Slip map for a single, weakly coupled Josephson junction at 4.2 K, from a thermal-escape estimate with an undamped prefactor. Current density is held fixed as $I_c$ changes. The orange curves fix the heat per steady pulse, $I_b\Phi_0$, and hence the bias current $I_b$. The two black curves keep the same horizontal spacing all the way up.

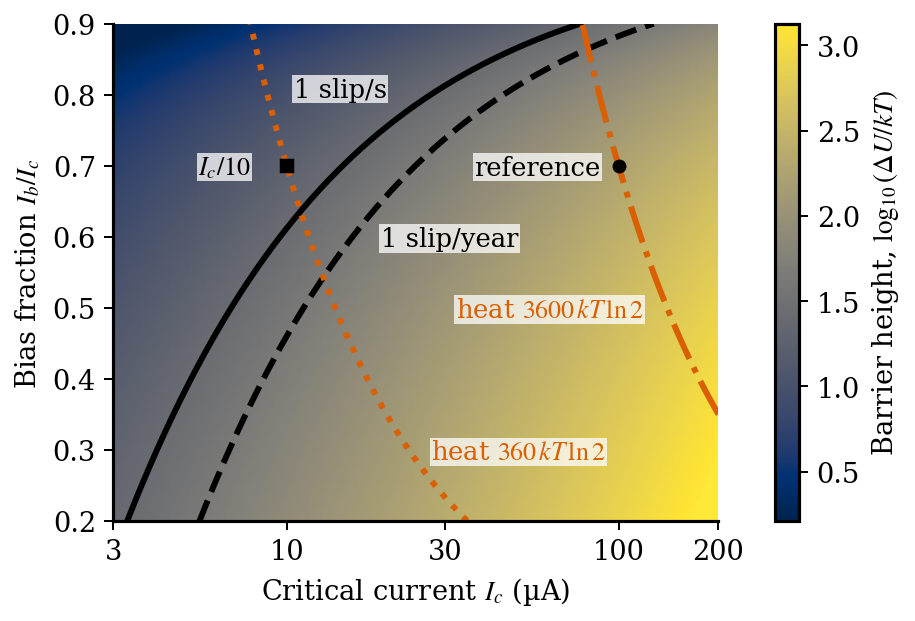

On a log axis that means one fixed ratio in $I_c$. Is it just the Boltzmann factor? The barrier scales with $I_c$, so the $I_c$ needed for a slip rate $r$ goes as $\ln(\nu/r)$. With attempt frequency $\nu\approx2.8\times10^{11}\ \mathrm{s^{-1}}$, the logarithm is 26.4 for one slip per second; a year adds 17.3:

$$\frac{26.4+17.3}{26.4}\approx1.66$$

The feet of the curves on the bottom edge agree.

So at fixed bias fraction, seven and a half decades of slip rate cost two thirds more heat. A prefactor wrong by ten shifts the solid curve by only $2.3/26.4\approx9\%$: negligible here. Bias fraction is the large effect: from bottom to top, the solid curve crosses more than a decade of $I_c$.

Better still, slide from the square down the dotted curve to the dashed one. Thousands of slips per second become one per year, at no extra pulse heat. Further down, the barrier still grows, so thermal slips alone set no lower limit on bias fraction.